Elastic criterion for a stable metal–electrolyte interface (the Monroe–Newman problem)

1. Premises and signs

I want to know whether elastic stress slows or speeds metal deposition on the peaks of a wavy interface. The metal M fills z < 0 and the electrolyte E fills z > 0. The reaction is M⁺ + e⁻ → M, and the interface is

z = A cos kx, with A > 0, kA ≪ 1 and wavelength λ = 2π/k.

A peak is a place where metal protrudes into electrolyte, such as x = 0. I work to first order in A, so boundary conditions are applied at z = 0. My premises are these.

(a) Both bodies are homogeneous, isotropic and linearly elastic, with shear moduli G_M, G_E and Poisson ratios ν_M, ν_E, where 0 ≤ ν < 1/2. Deformation is plane strain. Stresses vanish in the flat state and far from the interface.

(b) The wave arises from growth: metal of stress-free height g cos kx has been added at the interface. The bodies are bonded, with no tangential misfit. A uniform growth moves them apart rigidly and causes no stress.

(c) The interface has an isotropic tension γ, equal to its free energy per area.

(d) Electrons in the metal have one electrochemical potential. Along the interface the electrolyte has one composition and one electric potential, and the temperature is uniform.

(e) The net deposition rate is an increasing function of the local reaction affinity, and this function is the same at every point of the interface.

Tensile stress is positive, and pressure is p = −(σ_xx + σ_yy + σ_zz)/3. V_M is the molar volume of the metal. V₊ is the derivative of the cation's electrochemical potential with respect to pressure at fixed temperature, composition and electric potential. I write v = V₊/V_M and take v > 0.

2. What a peak has to pay

First the metal. Let the electrolyte surface move up by A cos kx and the metal surface be pushed down by d cos kx. The added height fills the gap, so g = A + d. Let N_M be the amplitude of the compressive normal traction on the metal.

At a given g the bodies settle where the total deformation energy, interface energy included, is stationary in A and in the common tangential displacement. If I add a little more metal, changes of these two variables therefore cost nothing to first order. What remains is the work of pushing the metal surface down, which is N_M cos kx per unit of added volume. The metal's chemical potential thus shifts by

Δμ_M = V_M N_M cos kx.

Now the cation. I take its insertion to swell the electrolyte isotropically by V₊ per mole. The Maxwell relation between stress and composition then gives, to first order in stress,

Δμ₊ = −V₊(σ_xx + σ_yy + σ_zz)/3 = V₊ p.

Local equilibrium would require μ_e = μ_M − μ₊. With P_E the amplitude of the electrolyte pressure at the interface, the equilibrium electron potential at a peak shifts by

Δμ_e = V_M N_M − V₊ P_E.  (1)

The affinity for deposition is μ₊ + μ_e − μ_M, and by (d) the actual μ_e is uniform in the metal. The affinity at a peak therefore changes by −Δμ_e. By (e),

Δμ_e > 0: peaks are slowed; Δμ_e < 0: peaks are hastened.

Next I bring in the tension. The interface energy added by the wave is the average of (γ/2)(dz/dx)², or γk²A²/4 per area. Its derivative with respect to A has to balance the two tractions, each of which enters with the same average of cos² kx, namely 1/2. Hence

N_M = N_E + γk²A.  (2)

The metal under a peak carries the larger compression. Let s_E be the amplitude of the deviatoric normal stress of the electrolyte, σ_zz + p. Then N_E = P_E − s_E, and (1) becomes

Δμ_e = (V_M − V₊)P_E − V_M s_E + V_M γk²A.

The three terms come from pressure, deviatoric stress and curvature. To find their sum I need the elastic fields.

3. One half-space

I drop the subscripts and treat z > 0 with surface displacements u_z = a cos kx and u_x = b sin kx. I try the decaying form

u_z = (a + Ckz) e^(−kz) cos kx,
u_x = (b + Ckz) e^(−kz) sin kx.

The dilatation is

θ = ∂u_x/∂x + ∂u_z/∂z = k(b − a + C) e^(−kz) cos kx.

Equilibrium without body force is ∇θ/(1 − 2ν) + ∇²u = 0. The Laplacian of kz e^(−kz) cos kx is −2k² e^(−kz) cos kx, and the same holds with sin kx. Both components of the equation then reduce to one condition:

(b − a + C)/(1 − 2ν) + 2C = 0, so C = (a − b)/(3 − 4ν).

Two abbreviations keep the algebra short:

n = 2(1 − ν), m = 1 − 2ν,

with n − m = 1 and n + m = 3 − 4ν. I write the surface stresses as σ_zz = −N cos kx and σ_xz = T sin kx. Hooke's law is

σ_zz = 2G[νθ/(1 − 2ν) + ∂u_z/∂z],
σ_xz = G(∂u_x/∂z + ∂u_z/∂x).

At z = 0 the derivatives are ∂u_z/∂z = k(C − a) cos kx and ∂u_x/∂z = k(C − b) sin kx. Inserting C gives

N = 2Gk(na + mb)/(n + m),
T = −2Gk(ma + nb)/(n + m).  (3)

The pressure is p = −Kθ with bulk modulus K = 2G(1 + ν)/[3(1 − 2ν)]. At the surface θ = −2k(1 − 2ν)(a − b) cos kx/(3 − 4ν), so the pressure amplitude is

P = 4Gk(1 + ν)(a − b)/[3(3 − 4ν)].

Adding the two lines of (3) gives N + T = 2Gk(a − b)/(n + m), hence

P = (2/3)(1 + ν)(N + T).  (4)

Shear traction thus contributes to the surface pressure. Since n² − m² = n + m, equations (3) invert to

2Gk a = nN + mT,
2Gk b = −mN − nT.  (5)

4. Joining the two bodies

For the electrolyte I use (5) as it stands, with a = A. The metal is the mirror image. Under z → −z, u_z and σ_xz change sign while u_x and σ_zz do not. Its surface displacement is u_z = −d cos kx, so a is replaced by d and T by −T:

2G_M k d = n_M N_M − m_M T,
2G_M k b = −m_M N_M + n_M T.

The amplitude b is common because the bodies are bonded, and T is common because the tension is uniform and adds no tangential force at first order. Equating the two expressions for b gives

−(m_E N_E + n_E T)/G_E = (−m_M N_M + n_M T)/G_M.

I multiply by G_E G_M, collect T and use (2):

T = βN_E + χγk²A,

Q = n_M G_E + n_E G_M,
β = (m_M G_E − m_E G_M)/Q,
χ = m_M G_E/Q.  (6)

β lies between −m_E/n_E and m_M/n_M, because it is a weighted mean of these two values. For 0 ≤ ν < 1/2 the ratio m/n is positive and at most 1/2, so |β| ≤ 1/2.

The first line of (5) for the electrolyte now fixes the traction:

2G_E kA = n_E N_E + m_E T = D N_E + m_E χγk²A, with D = n_E + m_E β.

D is positive, since n_E > m_E and |β| ≤ 1/2. Therefore

N_E = (2G_E kA − m_E χγk²A)/D.  (7)

5. The shift in closed form

Let q = (2/3)(1 + ν_E). With (2), (4) and (6), equation (1) reads

Δμ_e = V_M{[1 − vq(1 + β)]N_E + (1 − vqχ)γk²A}.

I insert (7). The terms in γ that contain vq combine through D − m_E(1 + β) = n_E − m_E = 1. The result is

Δμ_e = V_M kA{(2G_E/D)(1 − v/v_c) + γk[1 − χ(m_E + vq)/D]},  (8)

v_c = 1/[q(1 + β)] = 3/[2(1 + ν_E)(1 + β)].

The first term in the braces is the elastic part, and the second is the curvature part. Neither β, χ, D nor v_c contains k. The sign of the elastic part therefore does not depend on wavelength. The curvature part carries one more factor of k, so for v ≠ v_c the elastic part decides the sign as k → 0.

As a check I let both Poisson ratios approach 1/2. Then β and χ vanish, D = q = 1, and the shift becomes V_M kA[2G_E(1 − v) + γk]. In this limit G_M drops out, and the elastic part slows peaks when v < 1.

6. The criterion as a modulus ratio

From here to the end of this section I set γ = 0. Let R = G_E/G_M. From (6),

1 + β = [(3 − 4ν_M)R + 1]/[2(1 − ν_M)R + 2(1 − ν_E)],

so that

v_c(R) = [3/(1 + ν_E)] [(1 − ν_M)R + 1 − ν_E]/[(3 − 4ν_M)R + 1].  (9)

Its derivative is

dv_c/dR = −(3/2)[(1 − 2ν_E)(3 − 4ν_M) + 1 − 2ν_M]/{(1 + ν_E)[(3 − 4ν_M)R + 1]²}.

Every factor after the minus sign is positive, so v_c falls as the electrolyte gets stiffer. It runs between the limits

R → 0: v₀ = 3(1 − ν_E)/(1 + ν_E),
R → ∞: v∞ = 3(1 − ν_M)/[(1 + ν_E)(3 − 4ν_M)].

Peaks are slowed when v < v_c(R). This leaves three cases.

- v ≤ v∞: elasticity slows peaks at every finite modulus ratio.
- v∞ < v < v₀: elasticity slows peaks only if the electrolyte is soft enough, G_E < R_c G_M.
- v ≥ v₀: elasticity hastens peaks at every modulus ratio R > 0.

To get R_c I solve v = v_c(R). With w = v(1 + ν_E)/3, equation (9) becomes w[(3 − 4ν_M)R + 1] = (1 − ν_M)R + 1 − ν_E, so

R_c = (1 − ν_E − w)/[w(3 − 4ν_M) − (1 − ν_M)].  (10)

In the middle case numerator and denominator are both positive, because they are the conditions v < v₀ and v > v∞ rewritten.

It remains to confirm that slower deposition on peaks flattens the interface. A peak with Δμ_e > 0 gains metal more slowly than the average, so g falls. For γ = 0 the joined solution gives

A = D N_E/(2G_E k) and d = (n_M − m_M β)N_E/(2G_M k).

Both coefficients of N_E are positive, so g = A + d is a positive multiple of A, and A falls along with g. For Δμ_e < 0 both grow. The sign of 1 − v/v_c is thus the elastic stability criterion under premises (a) to (e).

7. Illustration: Li against a polystyrene–PEO block copolymer

I replace the copolymer by one homogeneous isotropic body, so its separate polystyrene and PEO domains do not enter. All material parameters below are assumed values of a model pair, and the results belong to that model.

Metal: G_M = 4 GPa, ν_M = 0.36, V_M = 13 cm³/mol.
Electrolyte: ν_E = 0.4, v = 1.1.
Interface: γ = 0.1 N/m.

The wave is given as λ = 1000 nm and A = 1 nm, so kA = 0.00628.

The limits of v_c are v∞ = 0.879 and v₀ = 1.29. The assumed v lies between them, so a modulus threshold exists. Equation (10) gives R_c = 0.539, hence

G_E < R_c G_M = 2.16 GPa

for elastic slowing of the peaks. I compare two assumed electrolyte moduli, one on each side of this threshold.

Soft electrolyte, G_E = 0.1 GPa:
β = −0.157, v_c = 1.27
elastic part of Δμ_e = 1.88 J/mol
curvature part = 0.0510 J/mol
total Δμ_e = 1.93 J/mol

Here v < v_c, the shift is positive, and deposition on the peaks is slowed.

Stiff electrolyte, G_E = 4 GPa:
β = 0.0323, v_c = 1.04
elastic part of Δμ_e = −32.4 J/mol
curvature part = 0.0454 J/mol
total Δμ_e = −32.3 J/mol

Here v > v_c and the elastic part is negative. The curvature part is positive but smaller in magnitude, so deposition on the peaks is hastened. With these parameters, stiffening the electrolyte from the first modulus to the second turns a stabilising elastic response into a destabilising one.

The plot below shows v_c from equation (9) against the modulus ratio G_E/G_M, with ν_M = 0.36 and ν_E = 0.4 held fixed. Below the curve the elastic part slows peaks, and above it the elastic part hastens them. The two model electrolytes share v = 1.1 and lie on opposite sides of the curve, which passes through this value at R_c = 0.539.

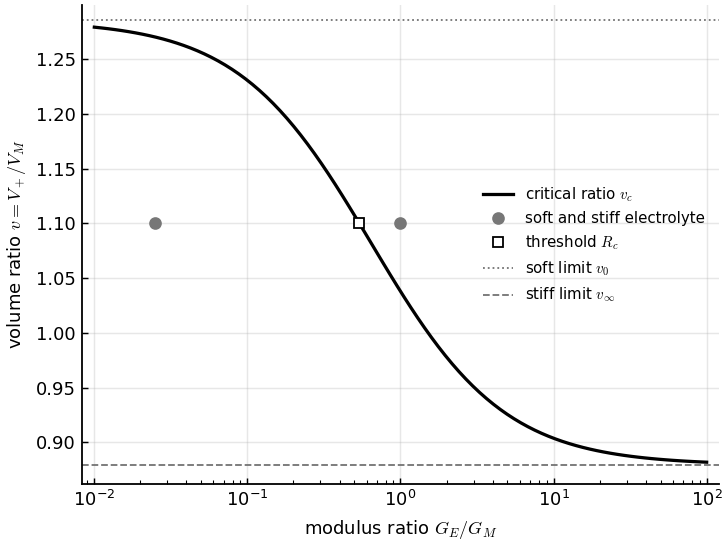

